Worked problem: optimum temperature of a hydrogen anneal of fixed duration

Problem

An oxidised silicon wafer is held for 10 minutes (t = 600 s) at one temperature T in hydrogen at P = 20 atm. All dangling bonds at the Si-SiO₂ interface are bare at the start. Two reactions change their state:

passivation: Si• + H₂ → SiH + H, rate constant kf = kf0 exp(−Ef/kB T)
dissociation: SiH → Si• + H, rate constant kd = kd0 exp(−Ed/kB T)

The model has these premises. Each reaction has a single activation energy. The atomic hydrogen leaves without reacting with the defects. The dissolved concentration is [H₂] = S P throughout the anneal, with a solubility S that does not depend on T. Heating and cooling times are left out.

The parameters are assumed, round values for a model interface:

S = 5 × 10¹⁷ cm⁻³ atm⁻¹
kf0 = 10⁻⁷ cm³ s⁻¹, Ef = 1.5 eV
kd0 = 10¹³ s⁻¹, Ed = 2.8 eV

(a) Find the temperature that leaves the smallest fraction x of bare defects, and find this fraction.
(b) Find x when the temperature is 20 K too low and when it is 20 K too high.
(c) Repeat (a) for hydrogen at 1 atm and the same duration.

Solution

1. Residual fraction at a fixed temperature

Let K = kf[H₂], which is a rate in s⁻¹. Bare defects are lost at the rate Kx and regained at the rate kd(1 − x):

dx/dt = −Kx + kd(1 − x), x(0) = 1.

With the floor ratio r = kd/K, the solution is

x = (r + e^(−s))/(1 + r), where s = Kt(1 + r).

At long times x tends to r/(1 + r), which is close to r when r is small. A higher temperature speeds up the approach to this floor, but for Ed > Ef it also raises the floor. The optimum balances the two.

2. Condition for the minimum

Write K = K₀ exp(−Ef/kB T) with K₀ = kf0 S P, and r = r₀ exp[−(Ed − Ef)/kB T] with r₀ = kd0/K₀. The dimensionless product u = Kt rises steadily with T, so it can replace T as the variable. Eliminating T gives

r = A u^γ, γ = (Ed − Ef)/Ef, A = r₀/(K₀t)^γ.

Hence u dr/du = γr. Since s = u(1 + r), also u ds/du = u[1 + (1 + γ)r]. Differentiating x and collecting terms gives

u dx/du = [r s e^(−s)/(1 + r)²] D,
D = γ(e^s − 1)/s − 1/r − 1 − γ.

The factor in front of D is positive. As T rises, s and r both rise. The function (e^s − 1)/s rises with s, because its power series has positive coefficients, and −1/r rises with r. So D increases with T and has at most one zero. At that zero x stops falling and begins to rise, which makes it the minimum.

3. Small floor

For r ≪ 1, the condition D = 0 requires (e^s − 1)/s to be large, so s is large. To leading order e^s/s = 1/(γr). Then s grows as ln(1/r), so the difference s − u = ur tends to zero with r, and s may be replaced by u. The condition becomes γr = u e^(−u), or, after multiplication by Ef,

(Ed − Ef) r = Ef K t exp(−Kt).

The root with Kt > 1 is the one required, because s is large at the minimum. Inserting r = A u^γ and taking logarithms gives

u + (γ − 1) ln u = C, C = γ ln(K₀t) − ln(γr₀).

For u > 1 and γ > 0 the left side increases with u, so this root is unique. The temperature follows from u = K₀t exp(−Ef/kB T):

T = Ef/[kB ln(K₀t/u)].

At the minimum e^(−u) = γr/u, so to leading order the residual fraction is

x = r + e^(−u) = r(1 + γ/u).

4. Part (a): numbers at 20 atm

[H₂] = (5 × 10¹⁷ cm⁻³ atm⁻¹)(20 atm) = 1.00 × 10¹⁹ cm⁻³

K₀ = (10⁻⁷ cm³ s⁻¹)(1.00 × 10¹⁹ cm⁻³) = 1.00 × 10¹² s⁻¹

K₀t = (1.00 × 10¹² s⁻¹)(600 s) = 6.00 × 10¹⁴

r₀ = (10¹³ s⁻¹)/(1.00 × 10¹² s⁻¹) = 10

γ = (2.8 eV − 1.5 eV)/(1.5 eV) = 0.8667

C = 27.331

The equation for u is solved by iterating u ← C + (1 − γ) ln u from u = C. The first step gives 27.772 and the second gives 27.775, which agrees with the root u = 27.775.

With kB = 8.6173 × 10⁻⁵ eV/K,

T = (1.5 eV)/[(8.6173 × 10⁻⁵ eV/K) ln(K₀t/u)] = 567 K.

At this temperature

K = u/t = 0.0463 s⁻¹
r = r₀ exp[−(Ed − Ef)/kB T] = 2.78 × 10⁻¹¹
x = r(1 + γ/u) = 2.86 × 10⁻¹¹

The product ur is 7.71 × 10⁻¹⁰, so the replacement of s by u is justified here. The fraction x is the probability that a given site is bare after the anneal. It belongs to the model with single activation energies and the assumed parameters.

5. Part (b): a temperature error

The full expression for x from step 1 gives:

T (K) | Kt | r | x
547 | 9.04 | 1.05 × 10⁻¹¹ | 1.19 × 10⁻⁴
567 | 27.8 | 2.78 × 10⁻¹¹ | 2.86 × 10⁻¹¹
587 | 79.1 | 6.87 × 10⁻¹¹ | 6.87 × 10⁻¹¹

An anneal 20 K too cold multiplies the residual fraction by 4.15 × 10⁶. One 20 K too hot multiplies it by 2.40. At 547 K the term e^(−Kt) dominates x. At 587 K the floor r dominates.

6. Part (c): numbers at 1 atm

The lower pressure reduces K₀ to 5.00 × 10¹⁰ s⁻¹ and raises r₀ to 200. The same equations give C = 21.739 and u = 22.152, and therefore

T = 623 K, r = 6.12 × 10⁻⁹, x = 6.36 × 10⁻⁹.

Each curve falls much more steeply below its minimum than it rises above it. The curves show the full expression for x from step 1 against the anneal temperature, at 20 atm and at 1 atm, with the duration held at 600 s and the assumed parameters unchanged. The vertical lines mark the optimum temperatures calculated in parts (a) and (c).

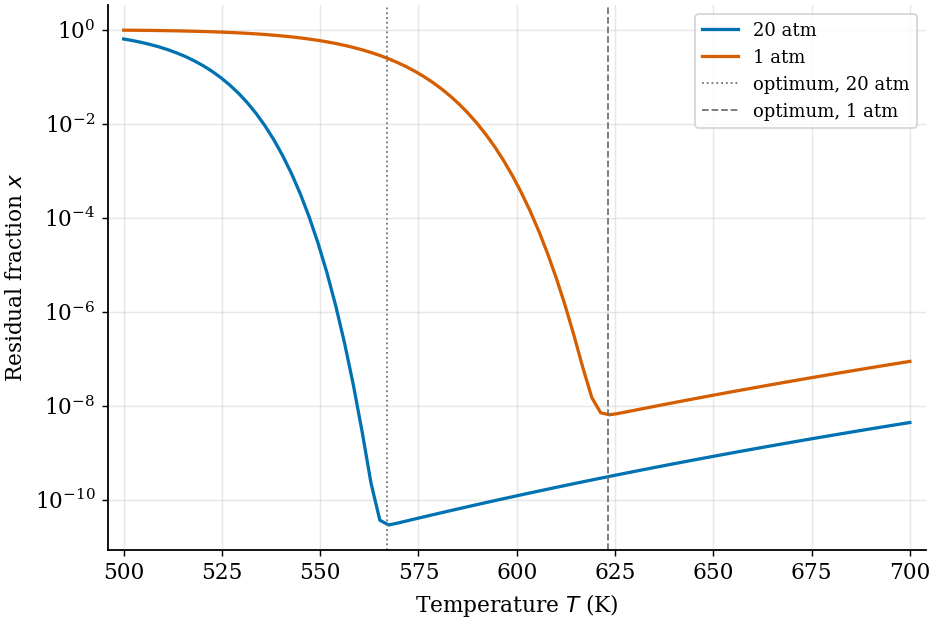

Answers

(a) At 20 atm the optimum is 567 K, with a residual fraction of 2.86 × 10⁻¹¹.
(b) The residual fraction is 1.19 × 10⁻⁴ at 20 K below the optimum and 6.87 × 10⁻¹¹ at 20 K above it.
(c) At 1 atm the optimum is 623 K, with a residual fraction of 6.36 × 10⁻⁹. In this model, raising the pressure from 1 atm to 20 atm lowers the optimum temperature by 56 K and divides the smallest residual fraction by 222.